# Ring-oscillator period from the two propagation delays

## Statement

A closed ring of an odd number $N$ of identical inverters that carries one travelling transition oscillates with the period

$$T = N\,(t_{PHL}+t_{PLH}) = 2N\,t_p ,\qquad t_p=\frac{t_{PHL}+t_{PLH}}{2}.$$

The two delays may differ. Their difference appears in the high and low times of a node,

$$t_H = N t_p+\frac{t_{PHL}-t_{PLH}}{2},\qquad t_L = N t_p-\frac{t_{PHL}-t_{PLH}}{2},$$

and cancels in $T=t_H+t_L$.

## Conventions

The nodes are numbered $0,1,\dots,N-1$, with node $N$ the same as node $0$. Inverter $j$, with $j=1,\dots,N$, has node $j-1$ as its input and node $j$ as its output. One voltage level $V_M$ serves for all nodes: a node is high above $V_M$ and low below it.

- $t_{PHL}$ is the time from an upward crossing of $V_M$ at an inverter's input to the downward crossing that it causes at the output.
- $t_{PLH}$ is the time from a downward crossing at the input to the upward crossing that it causes at the output.
- $T$ is the time between successive upward crossings at one node.

Both delays are those of a stage inside the running ring, with the input slope and the load that the ring provides.

An inverter is called *settled* when its input and output have opposite logic states, and *pending* when they have the same state. A pending inverter has received a crossing and has not yet answered it. "One travelling transition" means that exactly one inverter is pending at every instant other than the crossing instants.

## Why an odd ring cannot have all its inverters settled

Let $\sigma_j=+1$ for a high node and $\sigma_j=-1$ for a low one. Around the closed ring every node appears in two factors, so

$$\prod_{j=1}^{N}\sigma_{j-1}\sigma_j=\prod_{j=1}^{N}\sigma_j^2=1 .$$

A settled inverter contributes $-1$ to the left side and a pending one contributes $+1$. With $u$ pending inverters this gives $(-1)^{N-u}=1$, so $N-u$ is even. For odd $N$ the number $u$ is therefore odd. It cannot be zero, and its smallest value is $u=1$, the case treated here.

There are $2N$ logic states with $u=1$: the pending inverter can be chosen in $N$ ways, and its common input and output state in two. For seven stages these are 14 states.

## First derivation: following the transition for two laps

Let node $0$ cross $V_M$ upward at time $t_0$. Inverter 1 is then pending and all others are settled. A settled inverter keeps its output state until its input crosses, so the next crossing in the ring is the answer of inverter 1. It is downward, at node 1, and occurs at $t_0+t_{PHL}$. Now inverter 2 is the pending one. Its answer is upward and comes $t_{PLH}$ later.

The argument repeats from stage to stage. Let $t_k$ be the time of the $k$-th crossing after $t_0$. It takes place at node $k \bmod N$, downward for odd $k$ and upward for even $k$. Hence

$$t_k-t_{k-1}=\begin{cases}t_{PHL}, & k\ \text{odd},\\ t_{PLH}, & k\ \text{even},\end{cases}$$

which can be written in one line as

$$t_k-t_{k-1}=t_p-(-1)^k\,\frac{t_{PHL}-t_{PLH}}{2}.$$

Summing from the first crossing to the $k$-th gives

$$t_k-t_0=k\,t_p+\frac{1-(-1)^k}{4}\,(t_{PHL}-t_{PLH}).$$

**First lap.** At $k=N$ the transition is back at node $0$. Because $N$ is odd, it arrives as a downward crossing. Node $0$ has been high since $t_0$, so

$$t_H=t_N-t_0=\frac{N+1}{2}\,t_{PHL}+\frac{N-1}{2}\,t_{PLH}=N t_p+\frac{t_{PHL}-t_{PLH}}{2}.$$

One lap is thus not a period: the node has returned to $V_M$ in the opposite direction.

**Second lap.** The next return to node $0$ is at $k=2N$. This number is even, so the crossing is upward. Between the two returns the node was low for

$$t_L=t_{2N}-t_N=\frac{N-1}{2}\,t_{PHL}+\frac{N+1}{2}\,t_{PLH}=N t_p-\frac{t_{PHL}-t_{PLH}}{2}.$$

**Period.** The crossing at $t_{2N}$ is the first upward one at node $0$ after $t_0$. The numbers $1,\dots,2N$ contain $N$ odd and $N$ even values, hence

$$T=t_{2N}-t_0=N\,t_{PHL}+N\,t_{PLH}=2N\,t_p .$$

The ring is then in the same logic state as just after $t_0$, with the same inverter pending, and the sequence repeats. $\blacksquare$

## Second derivation: counting pending time in two ways

This route does not follow the transition. It takes a ring in periodic operation, in which every node crosses $V_M$ once upward and once downward per period $T$, and measures how long inverters are pending.

Define for inverter $j$ the function

$$p_j(t)=\frac{1+\sigma_{j-1}(t)\,\sigma_j(t)}{2},$$

which is 1 while the inverter is pending and 0 while it is settled. The total pending time in one period is

$$P=\int_0^T\sum_{j=1}^{N}p_j(t)\,dt .$$

**Count by time.** At each instant, apart from the isolated crossing instants, exactly one inverter is pending. The sum in the integrand equals 1, and

$$P=T .$$

**Count by inverter.** Inverter $j$ becomes pending when its input crosses $V_M$ and stops being pending when its output answers. In one period its input crosses upward once, which opens a pending interval of length $t_{PHL}$. It crosses downward once, which opens one of length $t_{PLH}$. If an interval is cut by the end of the integration range, periodicity supplies the missing part at the beginning. Therefore

$$\int_0^T p_j(t)\,dt=t_{PHL}+t_{PLH}$$

for every $j$, and the sum over the $N$ identical inverters is

$$P=N\,(t_{PHL}+t_{PLH}).$$

**Comparison.** The two values of $P$ are equal, so

$$T=N\,(t_{PHL}+t_{PLH})=2N\,t_p .\qquad\blacksquare$$

## Example: seven-stage polysilicon thin-film ring on glass

Consider a model ring of $N=7$ inverters made from polysilicon thin-film transistors on glass. In each stage an n-channel transistor pulls the output down and a p-channel transistor pulls it up. The delays are assumed parameters of the model: $t_{PHL}=$ 20 ns and $t_{PLH}=$ 40 ns. Their mean is $t_p=$ 30 ns.

| Quantity | Expression for $N=7$ | Value in the model |
|---|---|---|
| High time $t_H$ | $4t_{PHL}+3t_{PLH}$ | 200 ns |
| Low time $t_L$ | $3t_{PHL}+4t_{PLH}$ | 220 ns |
| Period $T$ | $7(t_{PHL}+t_{PLH})$ | 420 ns |
| Frequency $1/T$ | $1/(14\,t_p)$ | 2.38 × 10⁶ s$^{-1}$ |

Doubling the high time does not give the period when the delays differ. The discrepancy is

$$2t_H-T=t_{PHL}-t_{PLH},$$

which is −20 ns here. Read in the other direction, the period of the ring yields the mean delay $t_p=T/(2N)$. The separate delays follow when the high time is known too, since $t_{PHL}=t_p+(2t_H-T)/2$ and $t_{PLH}=t_p-(2t_H-T)/2$.

What does a difference between the two delays change if their mean stays the same? The plot shows the period, the high and low times and the doubled high time against $t_{PHL}-t_{PLH}$, with $N=$ 7 and $t_p=$ 30 ns held fixed. The period stays level while $t_H$ and $t_L$ shift by equal amounts in opposite directions, and $2t_H$ meets $T$ only where the delays are equal.

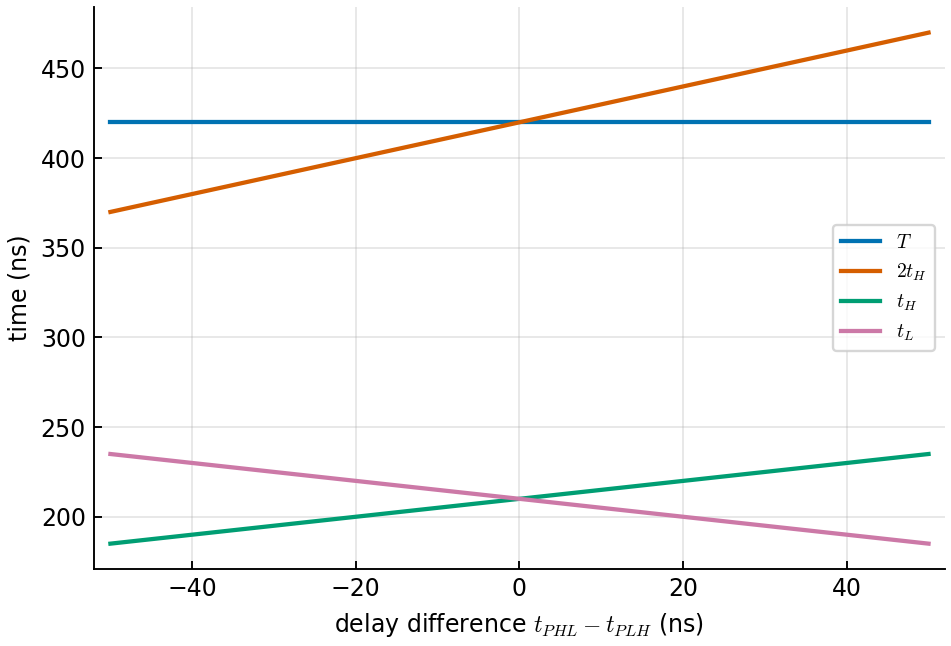

## What each route assumes

**Both routes** use an odd $N$, exactly one pending inverter, a common level $V_M$, and one output crossing for each input crossing. They need no particular waveform, transistor law or ratio of the two delays.

**The first route** further assumes that $t_{PHL}$ and $t_{PLH}$ have the same values on every visit of the transition, and that a settled inverter keeps its state until its input crosses. It uses the order of events around the ring. In return, the repetition of the crossing times is a result, and the high and low times come out separately.

**The second route** takes periodic operation as a premise, with one crossing in each direction per node and period. It does not use the order in which the inverters switch. It gives the period but not its division into $t_H$ and $t_L$.

**Identical stages** enter the second route in its last sum alone. If inverter $j$ has its own delays $t_{PHL,j}$ and $t_{PLH,j}$, the same count gives

$$T=\sum_{j=1}^{N}\left(t_{PHL,j}+t_{PLH,j}\right).$$

The first route agrees: inverter $j$ answers at $k=j$ and at $k=j+N$, and since $N$ is odd, one of these answers is downward and the other upward.

**The choice of level** drops out of the period when all nodes carry the same periodic waveform, shifted in time. Suppose that at another level the upward crossings come later by $\delta_\uparrow$ and the downward ones by $\delta_\downarrow$ at every node. Then $t_{PHL}$ changes by $\delta_\downarrow-\delta_\uparrow$ and $t_{PLH}$ by $\delta_\uparrow-\delta_\downarrow$. Their sum, and with it $N(t_{PHL}+t_{PLH})$, stays the same.